# Resistance rise of a voided line with a shunting liner

A void that spans the core of a lined interconnect does not open the circuit if the liner survives, because the current crosses the gap through the liner. The relative rise in resistance is then

$$\frac{\Delta R}{R_0}=\frac{L_v}{L}\,\frac{\rho_l A_m}{\rho_m A_l},$$

where $L$ is the line length, $L_v$ the void length, $\rho$ a resistivity and $A$ a cross-sectional area. The subscript $m$ denotes the core metal and $l$ the liner. This page derives the formula, including the current that the liner carries in the intact line, and then shows what happens when two of its premises are relaxed.

## Premises

1. The line is straight, with uniform areas $A_m$ and $A_l$ before the void forms. Current enters and leaves through its two end faces, and each end face is an equipotential. All other outer surfaces are insulating.
2. Core and liner are ohmic, with uniform resistivities $\rho_m$ and $\rho_l$ that are the same before and after voiding. The temperature is therefore held fixed in the comparison.
3. The void removes all core metal over a length $L_v$, has flat ends perpendicular to the line, and conducts no current. The core outside it keeps its area $A_m$.
4. The liner is intact along the whole line.
5. Contact between core and liner is perfect: the potential is continuous across their interface.
6. Every cross-section is an equipotential. Current can thus pass between core and liner at a void end without a voltage drop.

Premise 6 is separate from premise 5. Perfect contact removes the voltage drop at the interface, while premise 6 also removes the drop inside the two conductors as current spreads sideways.

## Conductance of a cross-section

Let $I$ be the total current along $x$, and let $E=-d\phi/dx$ be the longitudinal field. By premise 6, $E$ has the same value in core and liner at a given $x$. Ohm's law gives the two currents

$$I_m=\frac{A_m}{\rho_m}E,\qquad I_l=\frac{A_l}{\rho_l}E .$$

Define the conductance-length products

$$g_m=\frac{A_m}{\rho_m},\qquad g_l=\frac{A_l}{\rho_l},\qquad g=g_m+g_l .$$

Each has the dimension of conductance times length. Since $I=I_m+I_l=gE$, the resistance per unit length of an intact section is $1/g$. In the voided section the core term is absent, so the resistance per unit length is $1/g_l$.

## Resistance before and after voiding

The intact line has

$$R_0=\frac{L}{g}.$$

After voiding, the same current passes in series through a total length $L-L_v$ of intact line and a length $L_v$ of liner:

$$R=\frac{L-L_v}{g}+\frac{L_v}{g_l}.$$

Subtracting $R_0$ gives

$$\Delta R=L_v\left(\frac1{g_l}-\frac1g\right)
=L_v\,\frac{g-g_l}{g\,g_l}
=L_v\,\frac{g_m}{g\,g_l}.$$

Division by $R_0=L/g$ cancels the factor $g$:

$$\boxed{\frac{\Delta R}{R_0}=\frac{L_v}{L}\,\frac{g_m}{g_l}
=\frac{L_v}{L}\,\frac{\rho_l A_m}{\rho_m A_l}}$$

Three consequences follow.

- **Position drops out.** The two intact segments enter through their total length, so the result does not depend on where the void sits.
- **The liner current is already included.** No assumption $g_l\ll g_m$ was made. If the liner were left out of the intact sections, one would have $R_0=L/g_m$ and $\Delta R=L_v(1/g_l-1/g_m)$. The ratio would then be $(L_v/L)(g_m/g_l-1)$, which is too low by $L_v/L$.
- **The liner current density jumps.** It is $I/(g\rho_l)$ in the intact section and $I/A_l=I/(g_l\rho_l)$ beside the void. The ratio of the second to the first is $g/g_l=1+g_m/g_l$.

## Without premise 6: a lower bound

Now drop premise 6 but keep perfect contact, and let both materials conduct isotropically. The field is then three-dimensional near the void ends.

**The intact line is unchanged.** A uniform longitudinal field satisfies every boundary condition: it is tangential to the interface and the side walls, so it is continuous there and drives no current through them. Hence $R_0=L/g$ still holds.

**The voided line needs an inequality.** Let $\mathbf j$ be the steady current density and $V$ the voltage between the end faces. Charge conservation, $\nabla\cdot\mathbf j=0$, together with continuity of potential and normal current at the interface, gives the dissipated power

$$I^2R=IV=\int \rho\,|\mathbf j|^2\,dV_{\rm c},$$

where $dV_{\rm c}$ is a volume element of the conductors. At each $x$, the Cauchy–Schwarz inequality gives

$$I^2=\left(\int \sqrt{\rho}\,j_x\,\frac{1}{\sqrt{\rho}}\,dA\right)^2
\le \left(\int\rho\,j_x^2\,dA\right)\left(\int\frac{dA}{\rho}\right).$$

The last integral is the local product $g(x)$, equal to $g$ in intact sections and $g_l$ beside the void. Because $|\mathbf j|^2\ge j_x^2$, integration along the line yields

$$R\ \ge\ \int_0^L\frac{dx}{g(x)}=\frac{L-L_v}{g}+\frac{L_v}{g_l}.$$

Equality would require $\rho j_x$ to be uniform over each cross-section. The core would then carry the density $I/(g\rho_m)$ right up to the void, but the insulating void face requires zero normal current. Equality is therefore impossible, and

$$\frac{\Delta R}{R_0}>\frac{L_v}{L}\,\frac{g_m}{g_l}$$

for perfect contact and isotropic conductors. The boxed formula becomes an equality when premise 6 is restored.

## Without premise 5: imperfect contact

Next, let the interface have a specific contact resistance $\rho_c$ (resistance times area) and a contact perimeter $p$ in the cross-section. Premise 6 is replaced by a weaker one: core and liner each have a uniform potential over their own part of the cross-section, $\phi_m(x)$ and $\phi_l(x)$.

Consider an intact segment from the end face at $x=0$ to the void at $x=s$. The equations are

$$I_m=-g_m\phi_m',\qquad I_l=-g_l\phi_l',\qquad I_m+I_l=I,$$

$$I_m'=-\frac{p}{\rho_c}(\phi_m-\phi_l).$$

Differentiating the last equation and eliminating the potentials gives

$$I_m''=\frac{p}{\rho_c}\left(\frac{I_m}{g_m}-\frac{I-I_m}{g_l}\right)
=\frac{1}{\lambda^2}\left(I_m-\frac{g_m}{g}I\right),
\qquad
\lambda=\sqrt{\frac{\rho_c\,g_m g_l}{p\,g}} .$$

At the end face $\phi_m=\phi_l$, so $I_m'(0)=0$. At the void the core current vanishes, so $I_m(s)=0$. The solution is

$$I_m(x)=\frac{g_m}{g}I\left[1-\frac{\cosh(x/\lambda)}{\cosh(s/\lambda)}\right].$$

The current continues past the void through the liner, so the segment's voltage is found along the liner:

$$\frac1I\int_0^s\frac{I-I_m}{g_l}\,dx
=\frac{s}{g}+\frac{g_m}{g\,g_l}\,\lambda\tanh\frac{s}{\lambda}.$$

The first term is the perfect-contact resistance. The second is the cost of transferring current into the liner. By mirror symmetry, the segment on the other side of the void has the same form. With segment lengths $s_1$ and $s_2$, where $s_1+s_2=L-L_v$,

$$\frac{\Delta R}{R_0}=\frac{g_m}{g_l}\,
\frac{L_v+\lambda\tanh(s_1/\lambda)+\lambda\tanh(s_2/\lambda)}{L}.$$

Imperfect contact thus acts as an increase in void length. Since $0<\tanh z<1$ for $z>0$, the increase is less than $2\lambda$. As $\rho_c\to0$, $\lambda\to0$ and the boxed result returns.

## Numerical illustration

Take a model of a copper line with a tantalum liner of thickness $t=$ 3 nm. The liner covers the bottom and both side walls of a rectangular trench of width $w=$ 40 nm and height $h=$ 80 nm, and the top is insulating. The line length is 50000 nm and the void length is 100 nm. The assumed resistivities are $\rho_m=$ 40 Ω nm for the core and $\rho_l=$ 2000 Ω nm for the liner, so the results belong to this model. Premises 1 to 6 apply.

The areas are

$$A_m=(w-2t)(h-t),\qquad A_l=wh-A_m=t(w+2h-2t).$$

| Quantity | Value |
|---|---|
| Core area $A_m$ | 2618 nm² |
| Liner area $A_l$ | 582 nm² |
| Ratio $g_m/g_l$ | 225 |
| Liner's share of the current in the intact line, $g_l/g$ | 0.443 % |
| Intact resistance $R_0$ | 761 Ω |
| Resistance rise $\Delta R$ | 342 Ω |
| Relative rise $\Delta R/R_0$ | 45.0 % |

The void occupies 0.200 % of the line's length, and the ratio $g_m/g_l$ turns this fraction into a resistance rise of 45.0 %.

Multiplying the void fraction $L_v/L$ by $g_m/g_l$ gives the relative rise, plotted here against the liner thickness $t$ for three void lengths, with $w=$ 40 nm, $h=$ 80 nm, $L=$ 50000 nm, $\rho_m=$ 40 Ω nm and $\rho_l=$ 2000 Ω nm held fixed. The rise falls as the liner thickens, because in a trench of fixed size the liner gains area while the core loses it. At any one thickness, doubling the void length doubles the rise, which appears as equal vertical spacing of the curves on the logarithmic axis.

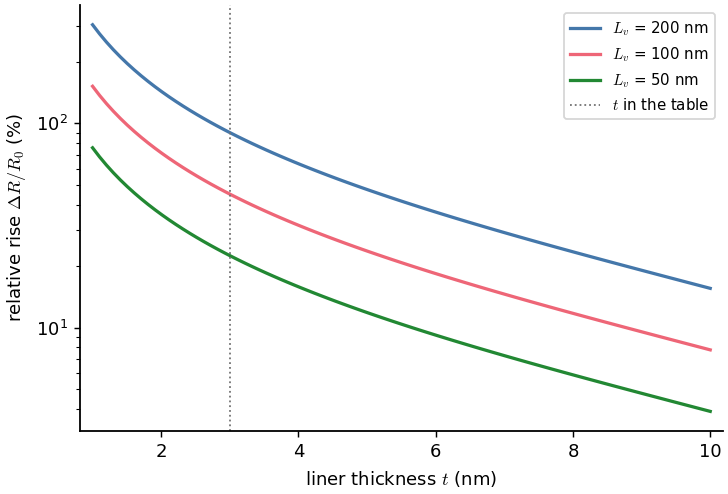

